# The Jacobian of a concerted rotation: limits and scaling

## 1. Model and conventions

A chain of $M$ backbone atoms has a fixed bond length $l$ and a fixed deflection $\gamma$ between successive bonds, with $0<\gamma<\pi$. The bond angle is $\pi-\gamma$, and $c=\cos\gamma$, $s=\sin\gamma$. Bond $i$ runs from $\mathbf r_i$ to $\mathbf r_{i+1}$ along the unit vector $\mathbf u_i$. Its torsion $\phi_i$ is zero in the trans state and grows when the following part of the chain turns right-handedly about $\mathbf u_i$. Angles in formulas are in radians. The distribution to be sampled is taken to be $e^{-\beta U}\prod_i d\phi_i$, with energy $U$ and $\beta=1/k_BT$.

A concerted rotation acts on a window of seven torsions, $\phi_0,\dots,\phi_6$. The driver $\phi_0$ changes by a step $\delta$ drawn uniformly from $[-\delta_m,\delta_m]$, with $\delta_m\le\pi$. The six dependent torsions are then chosen so that the chain from $\mathbf r_6$ onward keeps its position and orientation. Each solution is called a closure. The atoms that move are $\mathbf r_2,\dots,\mathbf r_5$.

The setting is a polyethylene melt with 78 carbon atoms per chain at 450 K. It is represented by a model chain with an assumed bond length of 0.15 nm, an assumed deflection of 70° and the assumed torsion energy

$$V(\phi)=\frac{\kappa}{9}(1-\cos3\phi).$$

Its minima are trans, $\phi=0$, and gauche, $\phi=\pm2\pi/3$. Their curvature $\kappa$ is assumed to be 50 kJ/mol. All numbers below belong to this model with $U=\sum_iV(\phi_i)$. A nonbonded energy of the melt adds to $U$ and leaves the geometry of the move unchanged.

## 2. The acceptance rule

> **Predict.** The constraints determine the six dependent torsions. Is the weight of a closure then $e^{-\beta U}d\phi_0$, or is a factor missing?

The missing factor is the volume of torsion space that corresponds to a given tolerance in the placement of the far end. Turning torsion $i$ moves a point $\mathbf p$ of that end by $(\mathbf u_i\times\mathbf p+\mathbf r_i\times\mathbf u_i)\,d\phi_i$. The end therefore undergoes a rotation $d\boldsymbol\omega$ and a translation $d\mathbf v$ given by

$$\begin{pmatrix}d\boldsymbol\omega\\ d\mathbf v\end{pmatrix}=\sum_i S_i\,d\phi_i,\qquad S_i=\begin{pmatrix}\mathbf u_i\\ \mathbf r_i\times\mathbf u_i\end{pmatrix}.$$

At a fixed driver angle, a change of variables gives $d\phi_1\cdots d\phi_6=J\,d^3\omega\,d^3v$, where

$$J=\frac1{|D|},\qquad D=\det(S_1,\dots,S_6).\tag{1}$$

The old state $o$ and the new state $n$ share the end placement and hence the element $d^3\omega\,d^3v$. A closure thus has the weight $Je^{-\beta U}d\phi_0$.

Assume $D\ne0$ at every closure of both driver angles. The closures are then isolated points of a compact set, so their number is finite. Let $N_n$ be the forward count, taken at the new driver angle. Let $N_o$ be the reverse count, taken at the old angle and including the old state. The move picks one of the $N_n$ closures with equal probability and is rejected if there is none. Since $\delta$ and $-\delta$ are equally likely, detailed balance reads

$$\frac{J_oe^{-\beta U_o}}{N_n}\,\mathrm{acc}(o\to n)=\frac{J_ne^{-\beta U_n}}{N_o}\,\mathrm{acc}(n\to o).$$

The Metropolis solution is

$$\mathrm{acc}(o\to n)=\min\left\{1,\frac{N_n}{N_o}W\right\},\qquad W=\frac{J_n}{J_o}\,e^{-\beta(U_n-U_o)}.\tag{2}$$

## 3. Dimensional analysis

> **Predict.** Does $J$ depend on the origin? What happens to $J$ and to $W$ if the bond length is doubled?

Shifting the origin adds a fixed vector crossed with $\mathbf u_i$ to the lower half of each column. This is a row operation and leaves $D$ unchanged. A rigid rotation multiplies both halves by a matrix of unit determinant. So $D$ is a function of the shape of $\mathbf r_1,\dots,\mathbf r_7$, that is, of $l$, $\gamma$ and the four torsions $\phi_2,\dots,\phi_5$.

Three rows are pure numbers and three are lengths, so $D\propto l^3$. Doubling $l$ divides $J$ by 8 and leaves the torsions of every closure unchanged. The bond length therefore cancels from (2). The remaining parameters are $\gamma$, the old torsions, the step $\delta$ and the thermal width of a torsion well,

$$\sigma=\sqrt{k_BT/\kappa}.$$

For the model chain $\sigma$ is 0.274 rad, or 15.7°.

## 4. The determinant in closed form

> **Predict.** Neighbouring axes intersect at an atom. Which origin removes the most entries from (1)?

Take the origin at $\mathbf r_4$, where axes 3 and 4 meet, and set $l=1$ for the moment. Write $[ijk]=\mathbf u_i\cdot(\mathbf u_j\times\mathbf u_k)$, $\mathbf a=\mathbf u_2+\mathbf u_3$ and $\mathbf b=\mathbf u_4+\mathbf u_5$. Axes 1 and 2 pass through $-\mathbf a$, and axes 5 and 6 pass through $\mathbf b$. The moments $\mathbf m_i=\mathbf r_i\times\mathbf u_i$ then obey

$$\mathbf m_3=\mathbf m_4=0,\qquad \mathbf m_1\times\mathbf m_2=[123]\,\mathbf a,\qquad \mathbf m_5\times\mathbf m_6=[456]\,\mathbf b.$$

The Laplace expansion along the upper three rows has four terms, since columns 3 and 4 must both enter the upper minor. Pairing these terms with the Binet–Cauchy identity gives

$$D=\big([456]\,\mathbf u_1\times\mathbf u_2+[123]\,\mathbf u_5\times\mathbf u_6\big)\cdot\big((\mathbf u_3\times\mathbf u_4)\times(\mathbf a\times\mathbf b)\big).$$

The second factor equals $[345]\,\mathbf a-[234]\,\mathbf b$, so

$$D=[123][345]\,(\mathbf u_2+\mathbf u_3+\mathbf u_4)\cdot(\mathbf u_5\times\mathbf u_6)-[234][456]\,(\mathbf u_1\times\mathbf u_2)\cdot(\mathbf u_3+\mathbf u_4+\mathbf u_5).$$

To express this in torsions, give bond $i$ a frame in which $\mathbf u_i=(1,0,0)$ and $\mathbf u_{i-1}=(c,s,0)$. Components in frame $i+1$ are converted to frame $i$ by

$$A_i=\begin{pmatrix}c&s&0\\ s\cos\phi_i&-c\cos\phi_i&\sin\phi_i\\ s\sin\phi_i&-c\sin\phi_i&-\cos\phi_i\end{pmatrix}.$$

Its first column gives $[i-1,i,i+1]=-s^2\sin\phi_i$. The first columns of $A_2$, $A_2A_3$ and $A_2A_3A_4$ give $(\mathbf u_1\times\mathbf u_2)\cdot(\mathbf u_3+\mathbf u_4+\mathbf u_5)=-s^2h(\phi_2,\phi_3,\phi_4)$, with

$$\begin{aligned}h(x,y,z)={}&(1+c+c^2+s^2\cos z)\sin x\\&-(1+c-c\cos z)(c\sin x\cos y+\cos x\sin y)\\&+(\cos x\cos y-c\sin x\sin y)\sin z.\end{aligned}$$

Reading the chain backward turns the other mixed product into $-s^2h(\phi_5,\phi_4,\phi_3)$. Restoring $l$,

$$\begin{aligned}D&=l^3s^6\,d(\phi_2,\phi_3,\phi_4,\phi_5),\\ d&=\sin\phi_3\sin\phi_5\,h(\phi_2,\phi_3,\phi_4)-\sin\phi_2\sin\phi_4\,h(\phi_5,\phi_4,\phi_3).\end{aligned}\tag{3}$$

The prefactor $l^3s^6$ is 0.00232 nm³ for the model chain. It cancels from the ratio, leaving $J_n/J_o=|d_o/d_n|$.

## 5. Straight chains and flat chains

> **Predict.** With what power does $D$ vanish as the chain straightens, $\gamma\to0$? With what power as it flattens into the all-trans zigzag?

The function $d$ is a polynomial in $c$. Hence $D\propto\gamma^6$ for torsions at which $d$ is nonzero at $c=1$. Each Jacobian diverges as $\gamma^{-6}$, while the ratio of two such Jacobians tends to a finite limit.

For a planar chain, put the origin in the plane. The normal component of every $\mathbf u_i$ and both in-plane components of every moment vanish. Three rows of (1) are therefore of first order in small torsions, and $D$ starts at third order. Indeed $h=2x-y+z$ to first order, so

$$d=\phi_3\phi_5(2\phi_2-\phi_3+\phi_4)-\phi_2\phi_4(2\phi_5-\phi_4+\phi_3)+O(\phi^5).\tag{4}$$

The leading corrections can be read off for the alternating torsions $(\phi_2,\phi_3,\phi_4,\phi_5)=(x,-x,x,-x)$, where (3) factorises:

$$D=2l^3s^6\sin^3x\,\big[1+c+(1-c)\cos x\big]^2.$$

Expanding at both ends of each range gives the following forms, with relative remainders of fourth order.

| Limit | $D/8l^3$ |
|---|---|
| $\gamma\to0$ | $\gamma^6\sin^3x\,\big[1-(1+\sin^2\frac x2)\gamma^2\big]$ |
| $\eta=\pi-\gamma\to0$, with $\cos x\ne0$ | $\eta^6\sin^3x\cos^2x\,\big[1+\frac{1-3\cos x}{2\cos x}\eta^2\big]$ |
| $x\to0$ | $s^6x^3\big[1-(1-\frac c2)x^2\big]$ |
| $\xi=\pi-x\to0$, with $c\ne0$ | $s^6c^2\xi^3\big[1+\frac{1-2c}{2c}\xi^2\big]$ |

Define the crossover of such a law as the point where its first correction is as large as its leading term. For the $\gamma^6$ law this is $\gamma=(1+\sin^2\frac x2)^{-1/2}$, which is at most 1 rad. The model deflection of 1.22 rad lies beyond it, so the full dependence on $\gamma$ is kept from here on. For the cubic law the crossover is $x=(1-c/2)^{-1/2}$, or 62.9°. At $x=\sigma$ the correction to the cubic law is 6.2%.

> **Predict.** How does the typical determinant of an all-trans window scale with temperature?

For $\sigma\to0$, torsions in the trans well are independent Gaussian variables of variance $\sigma^2$. The cubic form (4) consists of six monomials. Every product of two different ones is odd in some torsion and averages to zero. Their mean squares add up to $(4+3+1+4+3+1)\sigma^6=16\sigma^6$. To leading order,

$$D_{\rm rms}=4l^3s^6\sigma^3\propto T^{3/2}.$$

This leading-order estimate is 1.90 × 10⁻⁴ nm³ at 450 K.

## 6. Small steps and folds

The closures form curves on which $\sum_{i=0}^6S_i\,d\phi_i=0$. Let $D_i$ be the determinant of $(S_0,\dots,S_6)$ with $S_i$ struck out, so that $D_0=D$ and $D_6=l^3s^6d(\phi_1,\phi_2,\phi_3,\phi_4)$. Cramer's rule gives

$$\frac{d\phi_i}{d\phi_0}=(-1)^i\frac{D_i}{D}.\tag{5}$$

It follows that $J\,|d\phi_0|=|d\phi_i/D_i|$ wherever both determinants are nonzero. The weight of a piece of curve is the same whichever torsion drives the move.

> **Predict.** Does the rejection rate of small steps start at first or at second order in $\delta_m$?

Under the premises of Section 2, the implicit function theorem continues every closure smoothly, and $N_n=N_o$ for small enough steps. Along the closure that continues the old state, $\ln W=g\delta+O(\delta^2)$, where $g=d(\ln J-\beta U)/d\phi_0$. For $g\ne0$, half of the steps lower the weight, and their mean length is $\delta_m/2$. Therefore

$$\langle\mathrm{acc}\rangle=1-\tfrac14|g|\,\delta_m+O(\delta_m^2).\tag{6}$$

This closure is picked with probability $1/N_o$. The others stay a finite distance from the old state as $\delta\to0$.

> **Predict.** Where $D$ passes through zero, $J$ diverges. Does the statistical weight diverge too?

Call a point with $D=0$ a simple fold if $D_6\ne0$ and $D'=dD/d\phi_6\ne0$ there. Let $t$ be the change of $\phi_6$ from that point and $\phi_c$ the driver angle at it. Then $D=D't+O(t^2)$, and integrating (5) gives $\phi_0-\phi_c=D't^2/2D_6+O(t^3)$. Two closures exist on one side of $\phi_c$ and merge at the fold, so the count changes by 2. At a distance $\mu=|\phi_0-\phi_c|$,

$$J=\frac{1+O(\sqrt\mu)}{\sqrt{2|D'D_6|\,\mu}}.\tag{7}$$

The integral of $J$ over both closures out to $\mu$ is $2\sqrt{2\mu/|D'D_6|}$ to leading order, which is finite. The slope of $\ln J$ has magnitude $1/2\mu$. Near a fold, (6) therefore requires $\delta_m\ll\mu$.

## 7. Large steps in a solvable window

> **Predict.** Let $\phi_1=\phi_3=\phi_5=0$. What do the axes 0, 2, 4 and 6 have in common?

A trans torsion makes the bonds on either side of it parallel, so all four axes are parallel. Turning about them preserves every distance along their common direction. Across that direction, bonds 1, 3 and 5 project to three links of length $ls$, with turning angles $\phi_2$ and $\phi_4$ between them.

Let the links span a distance $\rho\,ls$, with $0\le\rho\le3$. Let $\alpha$ be the angle from this span to the first link, so that $d\alpha=d\phi_0$. In complex notation the closure conditions are

$$e^{i\alpha}\left[1+e^{i\phi_2}+e^{i(\phi_2+\phi_4)}\right]=\rho,\qquad \phi_0+\phi_2+\phi_4+\phi_6=\text{const}.$$

The modulus and argument of $e^{i\phi_2}(1+e^{i\phi_4})=\rho e^{-i\alpha}-1$ give, for $|\phi_4|<\pi$,

$$\cos\phi_4=\frac{\rho^2-1}{2}-\rho\cos\alpha,\qquad \phi_2=\arg(\rho e^{-i\alpha}-1)-\frac{\phi_4}{2}.\tag{8}$$

Since $h(0,y,0)=-\sin y$, equation (3) reduces to

$$d=\sin\phi_2\,\sin^2\phi_4.\tag{9}$$

Closures with other values of $\phi_1,\phi_3,\phi_5$ also count toward $N_n$ and $N_o$. The results below concern $W$ within the family (8).

> **Predict.** For which spans can the driver make a full turn, and how much does $J$ vary on the way?

**Small span.** At $\rho=0$ the links form an equilateral triangle, and axes 0 and 6 coincide. The four atoms turn rigidly like a crankshaft, so $J_n/J_o=1$ for any step. To first order in $\rho$, the positive branch of (8) is

$$\phi_2=\frac{2\pi}3+\rho\left(\sin\alpha-\frac{\cos\alpha}{\sqrt3}\right),\qquad \phi_4=\frac{2\pi}3+\frac{2\rho}{\sqrt3}\cos\alpha.$$

Inserting these in (9) gives

$$\ln J=\text{const}+\frac{2\rho}{\sqrt3}\cos\left(\alpha-\frac\pi6\right)+O(\rho^2).$$

Even the largest step then changes $\ln J$ by at most $4\rho/\sqrt3$ at this order.

**Crossover.** A solution needs $\cos\phi_4\le1$ in (8). For $\rho<1$ this holds at every driver angle. For $\rho>1$ it confines the driver to $|\alpha|\le\alpha_c$, where

$$\cos\alpha_c=\frac{\rho^2-3}{2\rho}.$$

The fraction of proposals that close within the family is 1 while $\delta_m<\alpha_c-|\alpha|$. It is $\alpha_c/\delta_m$ for $2\alpha_c\le\delta_m\le\pi$.

Near the edge, and for $1<\rho<3$, equation (8) gives $\sin^2\phi_4\simeq2\rho\sin\alpha_c\,(\alpha_c-|\alpha|)$. Thus $J\propto(\alpha_c-|\alpha|)^{-1}$. The exponent differs from that of (7) because $D_6=-l^3s^6\sin^2\phi_2\sin\phi_4$ vanishes at the same point, so this edge is not a simple fold.

**Large span.** With $\lambda=3-\rho\to0$, one has $\cos\alpha_c=1-2\lambda/3-\lambda^2/18+O(\lambda^3)$. Inverting the cosine gives

$$\alpha_c=\sqrt{\frac{4\lambda}{3}}\left[1+\frac{7\lambda}{72}+O(\lambda^2)\right].$$

The range of the driver shrinks as the square root of the slack $\lambda$.

## 8. Jacobian against Boltzmann factor

With primes now denoting $d/d\phi_0$, differentiation of the closure conditions gives

$$\phi_2'=-1-\frac{\sin(\phi_2+\phi_4)}{\sin\phi_4},\qquad \phi_4'=\frac{\sin\phi_2+\sin(\phi_2+\phi_4)}{\sin\phi_4},\qquad \phi_6'=-\frac{\sin\phi_2}{\sin\phi_4}.\tag{10}$$

Take the old state $(\phi_0,\phi_2,\phi_4,\phi_6)=(x,x,-x,x)$ with $0<x<\pi$. Its span is $\rho=\sqrt{5+4\cos x}$, and the three slopes are $-1$, $-1$ and $1$. Equation (9) and the torsion energy then give

$$g=-\cot x-\frac{2\sin3x}{3\sigma^2}.\tag{11}$$

The first term comes from the Jacobian and the second from the energy. At high temperature $g$ tends to the Jacobian term, with a correction proportional to $1/T$. At fixed $x$ the two are equal in size when $\sigma^2=\frac23|\sin3x\tan x|$.

> **Predict.** The energy term carries a factor $1/T$. Does cooling make the Jacobian unimportant?

### The trans window

For small $x$, equation (11) becomes $g\simeq-1/x-2x/\sigma^2$. A thermal amplitude shrinks on cooling, and at $x=\sigma$ one finds $g\simeq-3/\sigma$. The Jacobian supplies one third of this slope in the limit $T\to0$.

The two terms balance where $\sigma^2=2x^2(1-7x^2/6+\dots)$, that is, at

$$x_\times=\frac{\sigma}{\sqrt2}\left[1+\frac{7\sigma^2}{24}+O(\sigma^4)\right].$$

At 450 K this gives 11.3°, and solving the full balance condition gives 11.3°. At smaller amplitudes the Jacobian term is the larger one.

The slack is $\lambda\simeq x^2/3$, so the driver range is $\alpha_c\simeq2x/3$. For $x=\sigma$ it scales as $\sqrt T$ and equals 10.5° in the model. With $\delta_m=\pi$, the share of proposals that close within the family is 5.8%.

### The gauche window

At $x=2\pi/3$ every torsion sits at a minimum of $V$. Here $\rho=\sqrt3$, $\alpha=-\pi/6$ and $\alpha_c=\pi/2$, so half of all proposals close within the family when $\delta_m=\pi$. The Jacobian is 663 nm⁻³. Its determinant is 7.93 times the leading-order estimate $4l^3s^6\sigma^3$ for the all-trans window.

Differentiating (10) once more gives $\phi_2''=-4/\sqrt3$ and $\phi_4''=2/\sqrt3$. With (9), these yield $(\ln J)'=1/\sqrt3$ and $(\ln J)''=4/3$. Four torsions leave their minima by $\pm\delta$ to first order, at an energy cost of $2\kappa\delta^2$. Hence

$$\ln W=\underbrace{\frac{\delta}{\sqrt3}+\frac23\delta^2}_{\text{Jacobian}}-\frac{2\delta^2}{\sigma^2}+O(\delta^3).\tag{12}$$

> **Predict.** Equation (12) contains two step scales for $\sigma\ll1$. How does each depend on temperature?

The linear term balances the energy at $\delta_\times=\sigma^2/2\sqrt3$, which is proportional to $T$. The energy cost reaches $k_BT$ at $\delta_T=\sigma/\sqrt2$, which is proportional to $\sqrt T$. These scales separate three regimes:

- For $|\delta|\ll\delta_\times$ the Jacobian controls $\ln W$, and its sign follows the sign of the step.
- For $\delta_\times\ll|\delta|\ll\delta_T$ the energy controls $\ln W$, but $W$ stays close to 1.
- For $\delta_T\ll|\delta|\ll1$ the weight falls off like a Gaussian in the step.

At 450 K, $\delta_\times$ is 1.24° and $\delta_T$ is 11.1°. Solving $W=1$ with the full expressions (8) and (9) puts the first crossover at 1.25°. The Jacobian moves the local maximum of the weight from $\delta=0$ to $\delta_\times/2$ at leading order.

The sizes of the two contributions to $\ln W$, the Jacobian gain $\ln(J_n/J_o)$ and the energy cost $\beta(U_n-U_o)$, are plotted on logarithmic axes for positive steps from the gauche window at 450 K, together with their leading terms from (12). The gain starts linearly and the cost quadratically, so the curves cross near $\delta_\times$, and $W>1$ only to the left of the crossing. Near $\delta_T$ the cost reaches $k_BT$ and is already several times the gain.

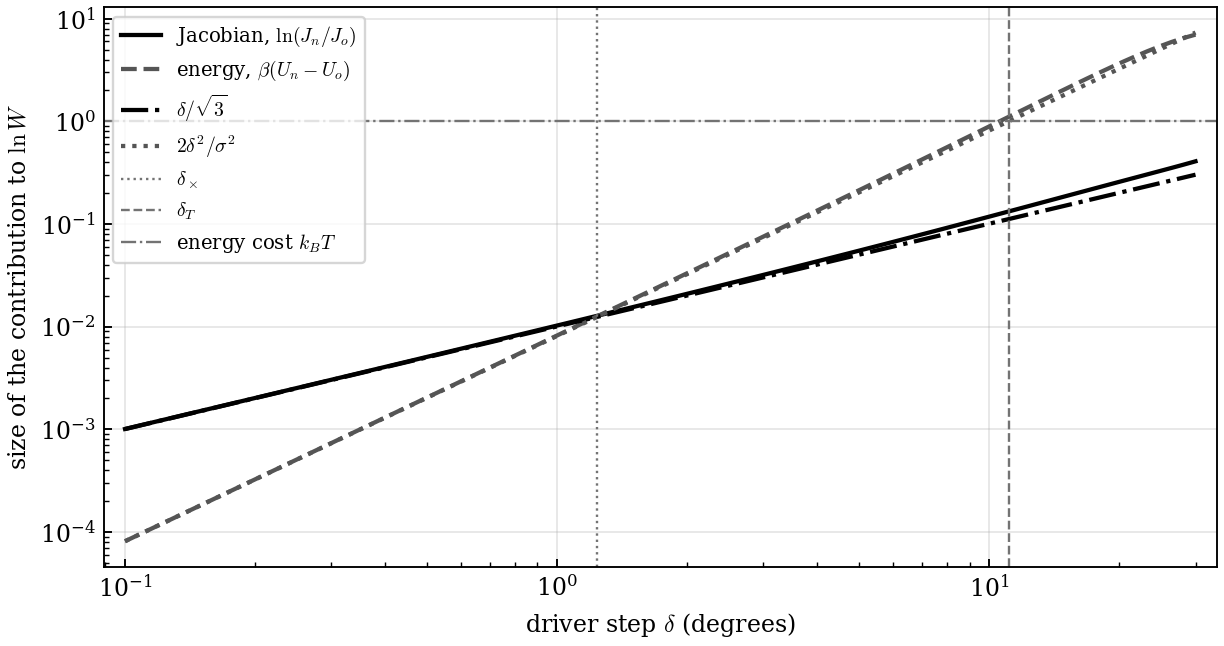

For finite steps, (8) and (9) give the following values. The column marked "series" is the exponential of the Jacobian part of (12).

| $\delta$ | $\phi_2$ | $\phi_4$ | $J_n/J_o$ | series | $\beta(U_n-U_o)$ | $W$ |
|---|---|---|---|---|---|---|
| −20° | 133.4° | -96.5° | 0.905 | 0.887 | 2.62 | 0.0657 |
| −10° | 128.2° | -109.1° | 0.925 | 0.923 | 0.735 | 0.444 |
| 10° | 107.8° | -128.9° | 1.13 | 1.13 | 0.893 | 0.461 |
| 20° | 90.5° | -134.9° | 1.29 | 1.33 | 3.67 | 0.0330 |

Neither $l$ nor $\gamma$ appears in (8) or (9), so the table is independent of both assumed values. Its Jacobian ratios are also independent of $\kappa$ and $T$.

## 9. Chain length

> **Predict.** Which of these results changes when the chain is made longer?

None of the Jacobians changes, because (3) involves four local torsions. The chain has $M-3$ torsions and $M-9$ windows of seven, so the move needs $M\ge10$. A uniform choice of window has the same probability in both directions and cancels from (2).

An atom with at least six atoms on each side belongs to the moving group of four windows. It is selected with probability

$$\frac4{M-9}=\frac4M\left[1+\frac9M+O(M^{-2})\right].$$

The model chain has 69 windows, and this probability is 5.80%. The first three and last three atoms belong to no moving group. The end-to-end vector is therefore conserved at every $M$, and sampling its distribution requires an additional move that displaces the ends.